# Oral examination: electrons and the stiffness of silicon

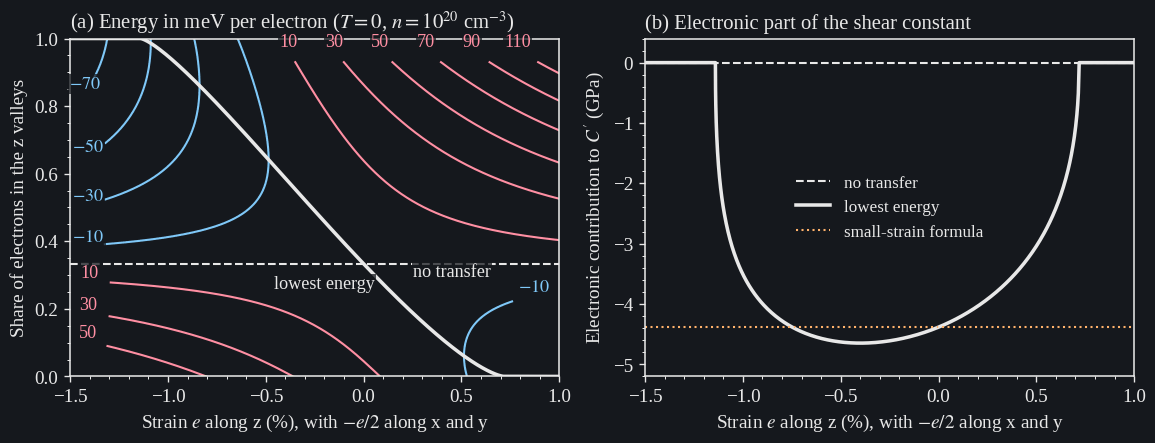

**Examiner:** This is a model of heavily doped silicon: independent electrons in three pairs of valleys, one pair per cube axis. Start with the dashed line in (a).

**Student:** Each pair keeps a third of the electrons. The line crosses no energy contour. When the z valleys shift, the other two pairs each shift half as far the opposite way, so the total stays put.

**Examiner:** Now let electrons move. Where does the solid line meet the left-hand −10 contour?

**Student:** Where the contour runs vertically. At that strain, a small further transfer changes nothing to first order: the gain from lower valleys balances the cost of filling them.

**Examiner:** And what does (b) add?

**Student:** The curvature of the energy along each path, expressed as a contribution to $C'$, the stiffness against this shear. Transfer makes it negative, so the crystal softens. Beyond the left corner it is zero, so there the electrons' energy has stopped falling.

**Examiner:** Follow the solid line in (a) beyond that strain.

**Student:** It runs along the top edge and still meets the −70 contour. So I was wrong: the energy keeps falling. Only its curvature has gone.

**Examiner:** Can you show that from the contours?

**Student:** They reach the top edge at equal spacing, so the energy there is linear in strain. From −10 to −50 meV takes about 0.45% strain:

$$\frac{0.040\ \mathrm{eV}}{0.0045}\approx 9\ \mathrm{eV}.$$

That is the valley shift per unit strain along its axis. A constant slope gives a stress, but no stiffness.

**Examiner:** Why are the two corners in (b) at unequal distances from zero strain?

**Student:** Compression along z gathers all electrons in one pair; stretching leaves them in two. The Fermi energy grows as density per pair to the power 2/3, so the distances should differ by $2^{2/3}\approx1.6$. The corners agree.

**Examiner:** Would they be so sharp at room temperature?

**Student:** No. Heat would keep some electrons in the upper valleys and smear both corners.